# Why does a rippled nitride mask on a viscous pad oxide relax as the sixth power of wavenumber?

## Question

I am modelling a nitride mask of thickness 100 nm on a pad oxide of thickness 20 nm, held at 1000 °C. The mask is elastic, the pad flows, and the silicon below is rigid. The mask starts with a small sinusoidal deflection of wavelength 1000 nm and carries no tension.

I expect bending to push the mask flat while the pad resists. Bending alone suggests a fourth power of the wavenumber $q$, yet I have been given the rate

$$\Gamma=\frac{E\,h^3d^3q^6}{144\,(1-\nu^2)\,\eta},$$

with $h$ the mask thickness, $d$ the pad thickness, $E$ and $\nu$ Young's modulus and Poisson's ratio of the mask, and $\eta$ the viscosity of the pad. Where do the two extra powers and the 144 come from? Can the formula be derived in two ways that do not lean on the same approximations?

## Answer

The formula is right for a long ripple. Bending gives a pressure proportional to $q^4$. The pad must then carry oxide sideways from crest to trough, and the volume flow driven by a given pressure contributes $q^2$. The 144 is $12\times12$: one 12 belongs to the bent mask and the other to the squeezed pad.

For numbers I use a model system with assumed parameters: $E$ = 250 GPa, $\nu$ = 0.25 and $\eta$ = 10¹⁴ Pa s. The temperature enters through this assumed viscosity. With $q=2\pi/\lambda$ for wavelength $\lambda$, the formula gives

- a rate $\Gamma$ = 9.12 × 10⁻⁹ s⁻¹,
- a relaxation time $1/\Gamma$ = 1.10 × 10⁸ s,
- a relaxed fraction $1-e^{-\Gamma t}$ = 3.28 × 10⁻⁵ after $t$ = 3600 s.

In this model the ripple therefore survives an hour at temperature almost unchanged. Doubling the wavelength makes the relaxation 64 times slower; doubling the pad thickness makes it 8 times faster.

### Conventions

The $x$ axis runs along the ripple and $z$ points up. The substrate surface is $z=0$, and the underside of the mask is at $z=d+w(x,t)$, with

$$w=a(t)\cos qx,\qquad |a|\ll d,\quad q|a|\ll1 .$$

Nothing varies in the third direction and the mask cannot strain in that direction (plane strain). I write

$$E'=\frac{E}{1-\nu^2}.$$

A prime on a function of $x$ or $z$ denotes its derivative; the prime on $E'$ is a label. The pressure $p$ is the excess over the uniform pressure above the mask. Inertia is left out, the oxide is an incompressible Newtonian liquid, and its volume is fixed.

## Route 1: balance of forces and volume

This route treats the mask as a thin plate and the pad as a thin lubricating film.

### Step 1: the pressure needed to bend the mask

Let $\zeta$ be the height above the mid-surface of the mask. If lines normal to the mid-surface stay straight and normal, bending produces the strain $\varepsilon_{xx}=-\zeta w''$. The normal stress across a thin plate is small beside the bending stress, so in plane strain $\sigma_{xx}=-E'\zeta w''$. The bending moment per unit width is

$$M=\int_{-h/2}^{h/2}\zeta\,\sigma_{xx}\,d\zeta=-Dw'',\qquad D=\frac{E'h^3}{12}.$$

Let $S$ be the integral of the shear stress $\sigma_{xz}$ through the mask. Vertical equilibrium under the upward pressure $p$ gives $S'=-p$. Equilibrium of moments, with the shear traction on the underside left out for now, gives $M'=S$. Together,

$$Dw''''=p .$$

For the cosine ripple this is $p=Dq^4w$. The pressure is high under a crest and low under a trough.

### Step 2: the flow that this pressure drives

For $qd\ll1$ the flow is nearly horizontal. Continuity makes the vertical velocity smaller than the horizontal velocity $u$ by a factor of order $qd$. The pressure difference across the pad is then smaller than the pressure difference along it by a factor of order $(qd)^2$. At leading order $p$ depends on $x$ and $t$ alone, and the horizontal force balance is

$$\eta\,\frac{\partial^2u}{\partial z^2}=p' .$$

There is no slip at the substrate. At the mask, no slip means that the oxide moves with the underside, whose horizontal velocity is zero at leading order; Step 4 checks this. With $u=0$ at $z=0$ and $z=d$,

$$u=\frac{p'}{2\eta}\,(z^2-zd),\qquad
Q=\int_0^d u\,dz=-\frac{d^3}{12\eta}\,p' .$$

### Step 3: conservation of volume

Oxide that leaves a column lowers the mask above it, so $\partial_tw+Q'=0$. Inserting $Q$ and then $p$ gives

$$\frac{\partial w}{\partial t}=\frac{d^3}{12\eta}\,p''=\frac{Dd^3}{12\eta}\,\frac{\partial^6w}{\partial x^6}.$$

Six derivatives of $\cos qx$ return $-q^6\cos qx$. Hence $\dot a=-\Gamma a$ with

$$\Gamma=\frac{Dd^3q^6}{12\eta}=\frac{E\,h^3d^3q^6}{144(1-\nu^2)\eta}.$$

Four of the derivatives come from bending. The fifth comes from the pressure gradient and the sixth from the divergence of the flow.

### Step 4: does the underside really stand still sideways?

When the mask tilts, its underside moves horizontally even if its mid-surface does not. At $\zeta=-h/2$ the displacement is $(h/2)w'$, so the oxide there has velocity $(h/2)\partial_tw'$. This adds a linear velocity profile to the pad and adds $(hd/4)\partial_tw'$ to $Q$. With

$$\epsilon=\frac{q^2hd}{4},$$

volume conservation becomes

$$(1-\epsilon)\,\partial_tw=\frac{d^3}{12\eta}\,p'' .$$

The oxide also pulls on the underside. Its leading shear stress there is

$$\tau=\eta\left.\frac{\partial u}{\partial z}\right|_{z=d}=\frac{d}{2}\,p' .$$

This traction acts at distance $h/2$ from the mid-surface and changes the moment balance to $M'=S-(h/2)\tau$. Differentiating once more,

$$Dw''''=p+\frac{hd}{4}\,p''=(1-\epsilon)\,p .$$

The traction stretches the mid-surface too. If $b$ is the horizontal displacement of the mid-surface, horizontal equilibrium reads $E'hb''=\tau$. With $p=Dw''''$ this integrates to

$$b=\frac{h^2d}{24}\,w''' .$$

Its amplitude is $\epsilon/3$ times that of the tilt displacement $(h/2)w'$. Stretching therefore enters the rate at order $\epsilon^2$. To first order the two factors $(1-\epsilon)$ give

$$\Gamma_{\rm coupled}=\Gamma\,(1+2\epsilon).$$

So the fixed underside is the leading result for $q^2hd\ll1$, and it need not be put in as a clamp. In the model system $\epsilon$ = 0.0197, and the factor $1+2\epsilon$ is 1.04.

## Route 2: energy released and energy dissipated

This route uses neither the plate equation nor the lubrication equation. It solves the field equations through the full thickness of both layers and equates the loss of elastic energy to viscous heating. One simplification remains. The horizontal velocity of the oxide is set to zero at the mask, and the mask underside is taken free of shear traction. Step 4 of Route 1 shows that the coupling dropped here vanishes with $q^2hd$.

### Step 1: one profile for both layers

Consider a layer of thickness $L$ with a coordinate $s$ across it, and let $f(s)$ satisfy

$$f''''-2q^2f''+q^4f=0,$$

$$f(0)=f'(0)=f'(L)=0,\qquad f(L)=1 .$$

With $k=qL$, the solution is

$$f=\frac{(\sinh k+k\cosh k)(\sinh qs-qs\cosh qs)+k\sinh k\;qs\sinh qs}{\sinh^2k-k^2}.$$

Both energies below will reduce to the integral

$$J(L)=\int_0^L(f''-q^2f)^2\,ds .$$

To evaluate it, put $g=f''-q^2f$. The differential equation says $g''=q^2g$. Two integrations by parts then leave boundary terms:

$$J=\bigl[gf'-g'f\bigr]_0^L=-g'(L)=-f'''(L).$$

Differentiating the solution three times gives

$$J(L)=2q^3\,\frac{\sinh k\cosh k+k}{\sinh^2k-k^2}.$$

For small $k$ the numerator of the fraction is $2k+2k^3/3+\dots$ and the denominator is $k^4/3+2k^6/45+\dots$, so

$$J(L)=\frac{12}{L^3}\left(1+\frac{k^2}{5}+\dots\right).$$

This is the source of each 12. In the limit, $f$ is the cubic $3(s/L)^2-2(s/L)^3$, which rises from 0 to 1 with zero slope at both ends.

### Step 2: heat produced in the pad

Use a stream function $\psi$, with horizontal velocity $\partial_z\psi$ and vertical velocity $-\partial_x\psi$. Slow viscous flow requires $\nabla^4\psi=0$. The choice

$$\psi=-\frac{\dot a}{q}\,\sin qx\;f(z),\qquad L=d,$$

satisfies this equation. It gives zero velocity at the substrate, and vertical velocity $\dot a\cos qx$ with zero horizontal velocity at the mask.

The heat produced per unit volume and time is

$$\eta\left[4\psi_{xz}^2+(\psi_{zz}-\psi_{xx})^2\right]
=\eta\left[(\nabla^2\psi)^2+4(\psi_{xz}^2-\psi_{xx}\psi_{zz})\right],$$

where subscripts denote derivatives. Average over one wavelength and integrate over $z$. The last bracket becomes proportional to

$$\int_0^d(f'^2+ff'')\,dz=\bigl[ff'\bigr]_0^d=0 .$$

The heat production per unit area is therefore

$$\Phi=\frac{\eta\,\dot a^2}{2q^2}\,J(d).$$

### Step 3: energy stored in the mask

Let $s$ now run downward from the free top of the mask, so that the underside is $s=h$. Use an Airy stress function $\varphi$:

$$\sigma_{xx}=\varphi_{ss},\qquad \sigma_{ss}=\varphi_{xx},\qquad \sigma_{xs}=-\varphi_{xs}.$$

Equilibrium is then automatic, and compatibility of the strains requires $\nabla^4\varphi=0$. Suppose that a pressure $P\cos qx$ acts on the underside. The matching stress function is

$$\varphi=\frac{P}{q^2}\,\cos qx\;f(s),\qquad L=h .$$

The conditions on $f$ make the top free of traction. On the underside they give the normal stress $-P\cos qx$ and zero shear stress.

In plane strain, the elastic energy per unit volume is

$$\frac{1}{2E'}(\nabla^2\varphi)^2+\frac{1+\nu}{E}\left(\varphi_{xs}^2-\varphi_{xx}\varphi_{ss}\right).$$

The second term integrates to zero exactly as in the pad. Poisson's ratio thus survives through $E'$ alone, and the energy per unit area is

$$U=\frac{P^2J(h)}{4E'q^4}.$$

Raising the load slowly from zero does the work $Pa/4$ per unit area: one factor $1/2$ comes from the linear loading and the other from the average of $\cos^2qx$. Setting this work equal to $U$ gives

$$a=\frac{PJ(h)}{E'q^4},\qquad U=\frac{E'q^4a^2}{4J(h)}.$$

### Step 4: the energy balance

The substrate does not move. The uniform pressure above the mask does no net work, because the ripple has zero mean. So $\dot U=-\Phi$:

$$\frac{E'q^4a\dot a}{2J(h)}=-\frac{\eta\,\dot a^2J(d)}{2q^2}.$$

Dividing by $\dot a$ gives exponential decay at the rate

$$\Gamma_J=\frac{E'q^6}{\eta\,J(h)\,J(d)}.$$

For $qh\ll1$ and $qd\ll1$, insert $J(h)\to12/h^3$ and $J(d)\to12/d^3$:

$$\Gamma_J\to\frac{E'h^3d^3q^6}{144\,\eta}=\frac{E\,h^3d^3q^6}{144(1-\nu^2)\eta}.$$

This is the result of Route 1. It is symmetric in $h$ and $d$ because the stress function of the mask and the stream function of the pad have the same clamped profile.

### Step 5: finite thickness

The next term in $J$ gives

$$\frac{\Gamma_J}{\Gamma}=1-\frac{q^2(h^2+d^2)}{5}+\dots$$

Finite thickness therefore lowers the rate, whereas the horizontal coupling of Route 1 raises it. For the stated dimensions:

| Quantity | Value |
|---|---|
| $qd$ | 0.126 |
| $qh$ | 0.628 |
| $\Gamma_J/\Gamma$, from the full functions $J$ | 0.920 |
| $\Gamma_{\rm coupled}/\Gamma$, from Route 1 | 1.04 |

The pad is thin on the scale of the ripple, but $qh$ exceeds one half. The mask thickness therefore accounts for most of the reduction in $\Gamma_J$. Each ratio in the table leaves out the effect described by the other.

Step 5 of Route 2 is shown here for a range of wavelengths, with both ratios from the table plotted at fixed $h$ = 100 nm and $d$ = 20 nm. As the wavelength grows, $\Gamma_J/\Gamma$ rises towards 1 and $\Gamma_{\rm coupled}/\Gamma$ falls towards 1, so both corrections to the sixth-power law fade for a long ripple. Over the whole range shown, finite thickness shifts the rate more than the horizontal coupling does.

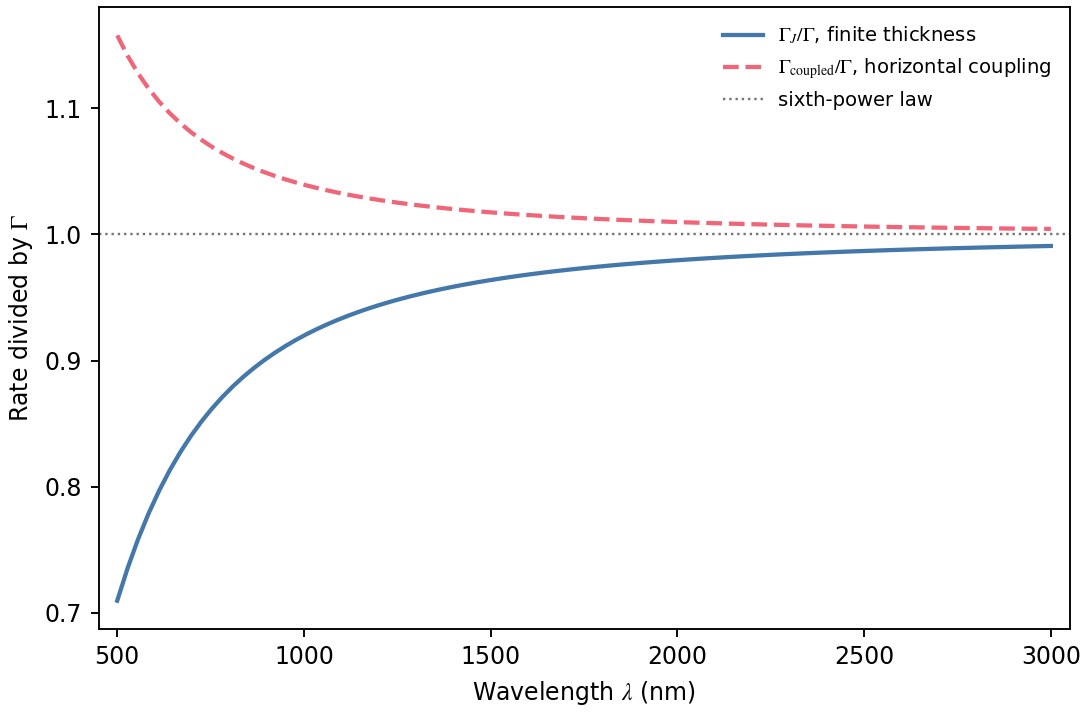

## What each route assumes

**Both routes** assume:

- a linear, isotropic elastic mask in plane strain, with no tension;
- an incompressible Newtonian pad with constant viscosity and fixed volume;
- a rigid substrate without slip, and a mask that stays bonded to the pad;
- a periodic ripple with $|a|\ll d$ and $q|a|\ll1$;
- uniform pressure above the mask, and no inertia.

**Route 1** adds two thin-layer assumptions. Normals of the mask stay straight and normal, which calls for $qh\ll1$. Pressure is uniform across the pad, which calls for $qd\ll1$. A horizontally fixed underside then follows at leading order from $q^2hd\ll1$, a condition already contained in the other two.

**Route 2** needs neither thin-layer assumption to reach $\Gamma_J$. It does assume that the horizontal coupling between mask and pad can be dropped, which calls for $q^2hd\ll1$. The limits $qh\ll1$ and $qd\ll1$ enter at the end, where they turn $\Gamma_J$ into the sixth-power law.

The condition $qd\ll1$ by itself is therefore not enough for the sixth-power law: the mask must also be thin compared with $1/q$.